HYDROGEN REDUCTION OF A METAL BIS-AMIDINATE: A WRONG YIELD AND ITS REPAIR

1. The problem

A metal bis-amidinate ML₂ carries two amidinate ligands L on each metal atom M. Hydrogen reduces it to the solid metal and turns each ligand into the free amidine HL:

   ML₂(g) + H₂(g) ⇌ M(s) + 2 HL(g).   (1)

A closed vessel of fixed volume V, held at temperature T, is filled with precursor at partial pressure P₀ and hydrogen at partial pressure Pₕ. At the start it contains no amidine and no solid metal. We want the yield x, the fraction of the metal atoms that lie in the solid at equilibrium. At each "Predict", write down your answer before reading on.

The premises are these.

(a) The gases form an ideal mixture.
(b) The metal is a pure solid of activity 1, and its volume is left out of the balance.
(c) Reaction (1) reaches equilibrium. No other reaction, adsorption or condensation takes place.
(d) Hydrogen is in excess, Pₕ ≫ P₀, so its pressure is set equal to Pₕ in the equilibrium condition. Section 7 computes the effect of this premise.

Each gas has the chemical potential μ = μ° + RT ln(p/p°), where p is its partial pressure, p° the standard pressure and R the gas constant. Adding the chemical potentials with the coefficients of (1), products minus reactants, gives the reaction Gibbs energy

   ΔᵣG = ΔᵣG° + RT ln Q,   Q = p(HL)²/[p(ML₂) p(H₂)].

The standard pressure cancels from Q because (1) has two gas molecules on each side. At equilibrium ΔᵣG = 0, so

   p(HL)²/[p(ML₂) p(H₂)] = K,   K = exp(−ΔᵣG°/RT).   (2)

We define the dimensionless parameter

   k = K Pₕ/P₀.   (3)

For the numbers, take a manganese bis-amidinate at T = 650 K, with P₀ = 10 Pa and Pₕ = 1000 Pa. The standard reaction Gibbs energy at this temperature is an assumed parameter, ΔᵣG° = +25 kJ/mol. Every yield below therefore belongs to this model and is not a property of a real manganese compound. The inputs give RT = 5.40 kJ/mol, K = 0.00980 and k = 0.980.

2. A WRONG attempt

The following chain contains one faulty line, and its answer is wrong. Try to find the line as you read.

A fraction x of the precursor has reacted, so

   p(ML₂) = (1 − x)P₀.   (W1)

Hydrogen is in excess, so

   p(H₂) = Pₕ.   (W2)

The amidine appears as the precursor disappears, so

   p(HL) = xP₀.   (W3)

Inserting these pressures in (2) and using (3) gives

   K = x²P₀²/[(1 − x)P₀Pₕ],   that is,   x²/(1 − x) = k.   (W4)

This is the quadratic x² + kx − k = 0. Call its positive root y, to keep it apart from the correct yield:

   y = [√(k² + 4k) − k]/2.   (W5, wrong)

For the manganese model this gives the wrong yield y = 0.614.

Predict: Will the error show if you check that the yield lies between 0 and 1, that it rises with hydrogen pressure, and that it has the right limits?

It will not. The function

   f(x) = x²/(1 − x)

has the derivative x(2 − x)/(1 − x)², which is positive for 0 < x < 1. It therefore rises steadily from 0 at x = 0 to infinity as x → 1. Since f(y) = k, the wrong yield lies between 0 and 1, rises with k, tends to 0 as k → 0 and tends to 1 as k → ∞. Substituting y back into (W4) also succeeds, because (W5) solves that equation correctly. A useful check has to bring in a condition that the attempt has not used.

3. The symptom

Predict: Which quantities must keep their initial values in the closed vessel, whatever the value of K?

The numbers of metal atoms, of ligands L and of transferable hydrogen atoms are conserved. At fixed V and T each partial pressure is proportional to the amount of its gas, so we can do the counting in pressure units.

The metal passes the test: (1 − y)P₀ remains in the gas, and the equivalent of yP₀ lies in the solid.

Now count the ligands, two in each ML₂ and one in each HL. The initial count is 2P₀ = 20 Pa. The wrong attempt ends with p(ML₂) = 3.86 Pa and p(HL) = 6.14 Pa, so its final count is

   2p(ML₂) + p(HL) = 2(1 − y)P₀ + yP₀ = (2 − y)P₀ = 13.9 Pa.

This is the symptom: 30.7% of the ligands have vanished from a closed vessel. The deficit yP₀ is positive for every nonzero yield, so no choice of K can remove it.

The total pressure shows the same defect. Reaction (1) turns two gas molecules into two gas molecules, so the total must stay at P₀ + Pₕ. In this sum we must include the hydrogen consumed, one H₂ for each metal atom deposited. The wrong attempt then gives

   (1 − y)P₀ + (Pₕ − yP₀) + yP₀ = P₀ + Pₕ − yP₀,

a drop of 6.14 Pa that the reaction cannot produce.

Predict: Count the transferable hydrogen atoms too. Which molecule is missing?

The H₂ consumed supplies hydrogen atoms equivalent to 2yP₀, while the amidine of (W3) holds yP₀ of them. The deficit is again yP₀. For each metal atom deposited, one L, one H and one gas molecule are missing: together they make one molecule of HL.

4. The faulty line

The faulty line is (W3), p(HL) = xP₀. It releases one amidine for each precursor molecule that reacts, whereas reaction (1) releases two.

To obtain the right pressure, let ξ be the extent of reaction, and let n₀ and nₕ be the initial amounts of precursor and hydrogen. The coefficients of (1) give

   n(ML₂) = n₀ − ξ,
   n(H₂) = nₕ − ξ,
   n(M) = ξ,
   n(HL) = 2ξ.

The yield is x = ξ/n₀, and P₀ = n₀RT/V. Multiplying the amount of each gas by RT/V gives

   p(ML₂) = (1 − x)P₀,   p(H₂) = Pₕ − xP₀,   p(HL) = 2xP₀.   (4)

Predict: Equation (2) already squares the amidine pressure. Does the factor 2 in (4) count the same coefficient twice?

It does not, because the coefficient enters two separate statements. The exponent in (2) comes from the term 2μ(HL) in the reaction Gibbs energy. The factor in (4) comes from the amount of amidine formed. The wrong attempt kept the exponent and lost the factor. Since the lost factor stands inside the square, the quotient in (W4) is too small by 2² = 4.

5. The mended derivation

Predict: Insert (4) in (2), with p(H₂) = Pₕ by premise (d). Which quadratic replaces that of the wrong attempt?

The equilibrium condition becomes

   K = (2xP₀)²/[(1 − x)P₀Pₕ],

and with (3) this is

   4x²/(1 − x) = k,   or   4x² + kx − k = 0.   (5)

The product of the two roots is −k/4, so one is positive and one is negative. A negative root would require a negative amount of amidine. The yield is the positive root:

   x = [√(k² + 16k) − k]/8,   k = K Pₕ/P₀.   (6)

Equation (5) says f(x) = k/4, so this root lies between 0 and 1 for every positive k. Some solid is therefore present at equilibrium, as premise (b) requires. Result (6) holds under premises (a) to (d).

For the manganese model,

   x = 0.387,   p(ML₂) = 6.13 Pa,   p(HL) = 7.75 Pa.

Now repeat the checks that the wrong attempt failed. The ligand count is

   2(1 − x)P₀ + 2xP₀ = 2P₀.

The hydrogen atoms taken from H₂, equivalent to 2xP₀, all appear in the amidine. The three pressures in (4) add up to

   (1 − x)P₀ + (Pₕ − xP₀) + 2xP₀ = P₀ + Pₕ.

All three balances close.

6. The size of the error

In the manganese model at 650 K the wrong attempt gives a yield of 61.4% where the correct one is 38.7%. The difference is 22.7 percentage points, and the amount of deposited metal is overstated by 58.6% of its correct value.

Predict: The amidine pressure was wrong by a factor of 2 and the quotient by a factor of 4. Why is the yield wrong by neither factor?

Compare f(y) = k with f(x) = k/4. Because f rises steadily, y > x for every positive k. Dividing one equation by the other and taking the square root gives

   y/x = 2√[(1 − y)/(1 − x)].   (7)

The larger yield leaves less precursor, so the square root is below 1 and

   1 < y/x < 2.

The model has y/x = 1.59. As k → 0 both yields vanish, the square root tends to 1, and y/x → 2. As k → ∞ both yields tend to 1, and so does their ratio.

Predict: Does the error then disappear at large k?

It remains in the unreacted precursor. Rearranging (7) gives

   (1 − x)/(1 − y) = 4(x/y)²,   (8)

which tends to 4 as k → ∞. In that limit the wrong attempt reports a quarter of the precursor that is really left.

The table shows both ratios at the same temperature and filling pressures, for the model value of ΔᵣG° and four further assumed values.

   ΔᵣG° (kJ/mol) | k | correct x | wrong y | y/x | (1 − x)/(1 − y)
   45 | 0.0242 | 0.0748 | 0.144 | 1.92 | 1.08
   35 | 0.154 | 0.178 | 0.323 | 1.82 | 1.21
   25 | 0.980 | 0.387 | 0.614 | 1.59 | 1.59
   15 | 6.23 | 0.692 | 0.877 | 1.27 | 2.49
   5 | 39.6 | 0.915 | 0.976 | 1.07 | 3.52

Down the table the error factor in the deposited metal shrinks, while that in the remaining precursor grows.

Predict: What change in ΔᵣG° would make the correct formula return the wrong yield?

Replacing k by 4k in (6) gives [√(16k² + 64k) − 4k]/8, which simplifies to (W5). The slip thus acts like a fourfold increase of K. By (2), that is a lowering of ΔᵣG° by

   RT ln 4 = 7.49 kJ/mol at 650 K.

Suppose that the vessel were brought to the yield y with all its ligands accounted for. It would have Q/K = 4 and ΔᵣG = +RT ln 4. Reaction (1) would then run backward, and the amidine would etch the metal until the yield had fallen to x.

The yield from (6) and from the wrong formula (W5) is plotted against ΔᵣG° at T = 650 K, P₀ = 10 Pa and Pₕ = 1000 Pa. The two curves have the same shape and the same limits, but the wrong one is displaced toward higher ΔᵣG° by RT ln 4 = 7.49 kJ/mol. The yield of 0.614 that it gives at the model value of 25 kJ/mol is reached on the correct curve only at 17.5 kJ/mol.

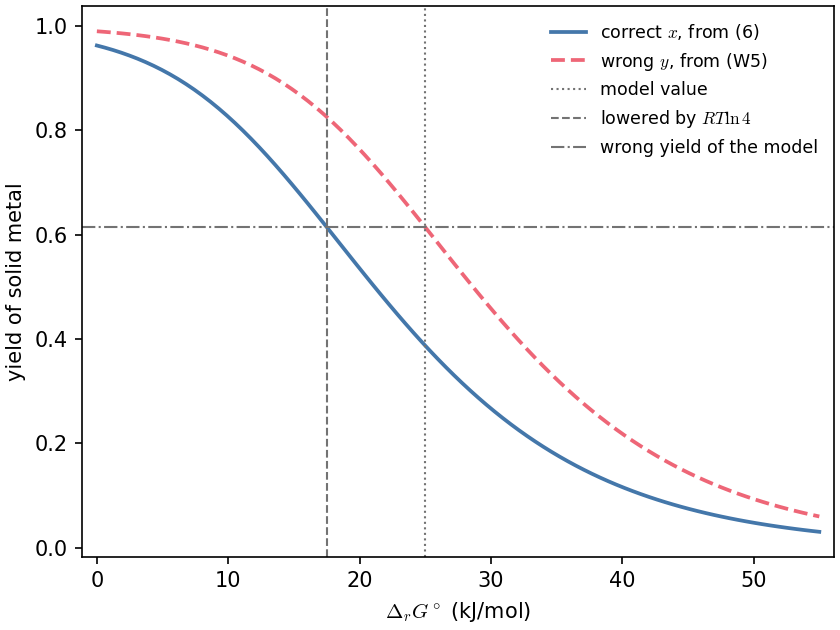

Predict: You want a yield of 90% at the same P₀. How much hydrogen does each formula call for?

Solving (5) and (3) for the hydrogen pressure gives

   Pₕ = 4x²P₀/[(1 − x)K].   (9)

The model requires 33.1 kPa. Line (W4) lacks the factor 4 and calls for 8.27 kPa. A vessel filled to that lower pressure has k = 8.10, and (6) gives a yield of 73.4%. It leaves 26.6% of the precursor unreacted instead of the intended 10%.

7. The effect of the excess-hydrogen premise

Predict: Premise (d) ignores the hydrogen consumed. Does restoring it raise or lower the yield, and is the change comparable with the effect of the slip?

Let r = Pₕ/P₀, which is 100 in the model. Keeping p(H₂) = Pₕ − xP₀ from (4) turns (2) into

   4x² = K(1 − x)(r − x),   or   f(x) = (k/4)(1 − x/r).

The right side of the second form is below k/4, so the yield is lower than (6). Expanding the first form gives

   (4 − K)x² + K(1 + r)x − Kr = 0.

For r > 1 its root between 0 and 1 is

   x′ = 2Kr/[K(r + 1) + √(K²(r − 1)² + 16Kr)].   (10)

The model gives x′ = 0.3868, against x = 0.3873 from (6). Premise (d) therefore raises the calculated yield by 5.7 × 10⁻⁴. Setting the amidine pressure to xP₀ instead of 2xP₀ raises it by 0.227, more than a hundred times as much.